# Natural length of a single-gate fully depleted film: a model with one vertical function

A germanium-on-insulator film of thickness $t_s=$ 8 nm lies under an Al₂O₃ gate insulator of thickness $t_i=$ 3 nm. How far does a disturbance at the source or drain reach along the surface? One vertical function with one unknown amplitude per position gives the answer in closed form:

$$\lambda=\sqrt{\frac{\varepsilon_s t_s t_i}{\varepsilon_i}} .$$

## Premises and conventions

- The coordinate $x$ runs from source ($x=0$) to drain ($x=L$). The coordinate $y$ runs from the gate-insulator interface ($y=0$) to the back interface ($y=t_s$).
- The film is p-type and fully depleted, with uniform acceptor density $N_A$ and no mobile charge. The elementary charge is $q>0$.
- The insulator holds no charge, its interface with the film carries no sheet charge, and its potential is linear in $y$.
- $V$ is the electrostatic potential at the gate side of the insulator, on the same reference as the film potential $\psi(x,y)$. The work function of the gate is contained in $V$.
- The normal field at the back interface is zero.
- $\varepsilon_s$ and $\varepsilon_i$ are the permittivities of film and insulator.

Poisson's equation in the film is then

$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}=\frac{qN_A}{\varepsilon_s}.$$

## Reducing each column to one unknown

Take a parabola in every vertical column:

$$\psi(x,y)=\varphi(x)+a_1(x)\,y+a_2(x)\,y^2 ,$$

where $\varphi$ is the surface potential. Two interface conditions fix two of the three coefficients.

1. Continuity of the normal displacement at $y=0$ gives $\varepsilon_s a_1=\varepsilon_i(\varphi-V)/t_i$.
2. Zero field at $y=t_s$ gives $a_1+2a_2t_s=0$, so $2a_2=-a_1/t_s$.

Now require Poisson's equation at the surface, $y=0$:

$$\varphi''-\frac{\varepsilon_i}{\varepsilon_s t_s t_i}(\varphi-V)=\frac{qN_A}{\varepsilon_s}.$$

The factor in front of $(\varphi-V)$ is $1/\lambda^2$. The constant solution is the long-channel surface potential,

$$\varphi_\infty=V-\frac{qN_At_st_i}{\varepsilon_i}.$$

The deviation $u=\varphi-\varphi_\infty$ therefore obeys

$$u''=\frac{u}{\lambda^2}.$$

The doping shifts $\varphi_\infty$ but drops out of $\lambda$. In the whole film the deviation from the long-channel potential is a product, $u(x)\,g(y)$, with the single vertical function

$$g(y)=1+\beta\left(\frac{y}{t_s}-\frac{y^2}{2t_s^2}\right),\qquad \beta=\frac{t_s^2}{\lambda^2}=\frac{\varepsilon_i t_s}{\varepsilon_s t_i}.$$

## Solving between source and drain

Let the surface deviations at the two ends be $u_0$ and $u_L$, both positive. The solution is

$$u(x)=\frac{u_0\sinh\frac{L-x}{\lambda}+u_L\sinh\frac{x}{\lambda}}{\sinh\frac{L}{\lambda}} .$$

If $u_0\cosh(L/\lambda)>u_L$ and $u_L\cosh(L/\lambda)>u_0$, the slope is negative at the source and positive at the drain, so a minimum lies between them. Writing $u$ as a sum of a rising and a falling exponential and setting the slope to zero gives

$$x_{\min}=\frac{\lambda}{2}\ln\frac{u_0e^{L/\lambda}-u_L}{u_L-u_0e^{-L/\lambda}},\qquad
u_{\min}=\frac{\sqrt{2u_0u_L\cosh(L/\lambda)-u_0^2-u_L^2}}{\sinh(L/\lambda)} .$$

The electrostatic energy of an electron is $-q\psi$. Hence $q\,u_{\min}$ is the amount by which the surface barrier lies below its long-channel value.

## Numbers for the film

The relative permittivity of germanium is 16.2 at 300 K (compiled value, Ioffe Institute). The Al₂O₃ layer is a model insulator with an assumed relative permittivity of 9. The results below are those of this model stack. They are

$$\lambda=6.57\ \text{nm},\qquad \beta=1.48.$$

For a channel of $L=$ 40 nm, with assumed end deviations $u_0=$ 0.4 V and $u_L=$ 0.9 V, the minimum lies at $x_{\min}=$ 17.3 nm and has the value $u_{\min}=$ 57.1 mV.

## Comparison with the general statement

The general statement says that the surface potential relaxes over $\lambda$, whatever the end voltages are. The solved profile can be checked against it without using the formula for $\lambda$. For three points a distance $d$ apart, the addition theorem for $\sinh$ gives

$$\frac{u(x-d)+u(x+d)}{2u(x)}=\cosh\frac{d}{\lambda},$$

in which $u_0$ and $u_L$ have cancelled. With $d=L/4$ the profile gives:

| Position | Surface deviation (mV) |
|---|---|
| $L/4$ | 96.3 |
| $L/2$ | 61.9 |
| $3L/4$ | 201 |

Solving for the length returns 6.57 nm, equal to the value from the stack dimensions.

## What the parabola leaves out

Inserting $u\,g$ into Laplace's equation, which the deviation should satisfy throughout the film, leaves the residual

$$u''g+ug''=\frac{u}{\lambda^2}\,(g-1).$$

It vanishes at $y=0$, where the equation was imposed, and grows to $(u/\lambda^2)\,\beta/2$ at the back interface. Here $\beta/2=$ 0.741. Two further calculations show what this does to the length.

**Balance over the thickness.** Keep the same parabola, but require the integral of Laplace's equation over $0<y<t_s$ to vanish. The mean of $g$ is $1+\beta/3$, and $g'(t_s)-g'(0)=-\beta/t_s$. This gives $u''(1+\beta/3)=u/\lambda^2$, hence

$$\lambda_{\text{av}}^2=\lambda^2+\frac{t_s^2}{3}.$$

**Laplace's equation at every depth.** With the same interface conditions, the separable solutions are $\cos[k(t_s-y)]\,e^{\pm kx}$. The condition at the gate interface gives

$$z\tan z=\beta,\qquad z=kt_s .$$

The left side rises from zero to infinity on $0<z<\pi/2$, so the smallest root $z_1$ lies there. Its decay length is $\lambda_1=t_s/z_1$. Since $\tan z>z$ on this interval, $z_1^2<\beta$ and therefore $\lambda_1>\lambda$. For $\beta\to0$, $z\tan z/z^2\to1$ and the ratio $\lambda_1/\lambda$ tends to 1.

If the end faces carry the vertical shape of this lowest mode, with the same surface values $u_0$ and $u_L$, the formula for $u_{\min}$ holds with $\lambda_1$ in place of $\lambda$. The three calculations compare as follows:

| Laplace's equation imposed | Length (nm) | $u_{\min}$ (mV) |
|---|---|---|
| at the surface, parabola | 6.57 | 57.1 |
| on average, parabola | 8.03 | 98.6 |
| at every depth, lowest mode | 8.13 | 101 |

## Using the result in a design

Suppose the target is a relaxation length of 6 nm at unchanged film thickness and permittivities. The surface parabola asks for

$$t_i=\frac{\varepsilon_i\lambda^2}{\varepsilon_s t_s}=2.50\ \text{nm}.$$

The lowest mode, with $z=t_s/\lambda_1$ set by the target, asks for

$$t_i=\frac{\varepsilon_i t_s}{\varepsilon_s\,z\tan z}=0.807\ \text{nm}.$$

The two differ in a second way. The parabola's $\lambda$ goes to zero with $t_i$. The mode condition keeps $z_1<\pi/2$, so $\lambda_1>2t_s/\pi$, which is 5.09 nm for this film. Under the stated premises, a target below that bound requires a thinner film.

The plot below shows the three lengths against the insulator thickness, with the film thickness held at 8 nm and the relative permittivities at 16.2 and 9. The lowest mode meets the target at a much thinner insulator than the surface parabola does. Toward $t_i=0$ the surface parabola drops to zero, while the lowest mode is still falling as it reaches the bound.

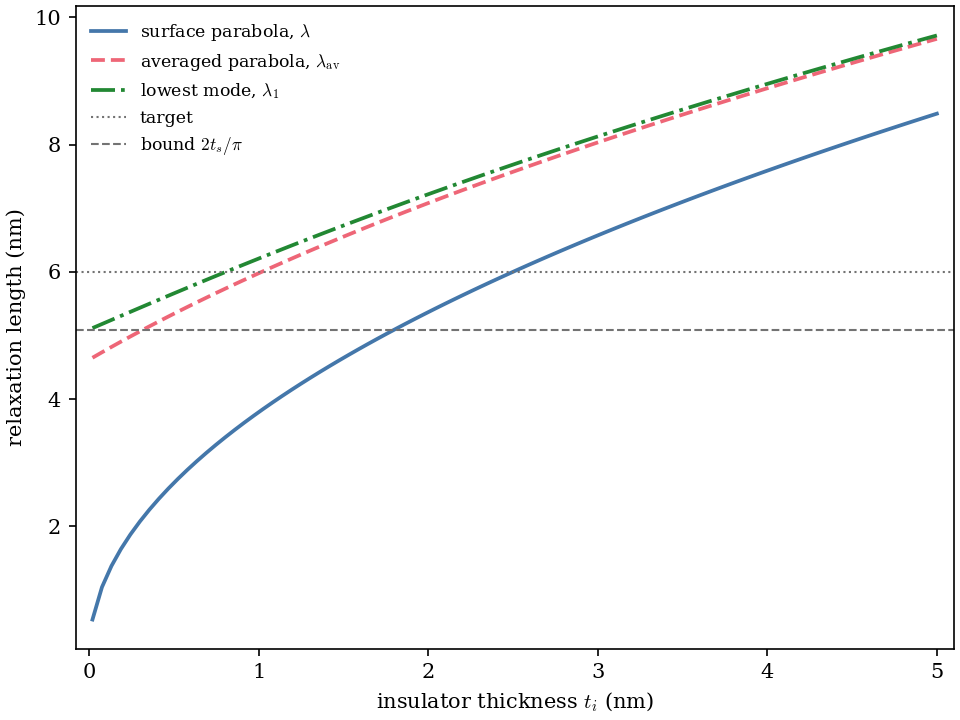

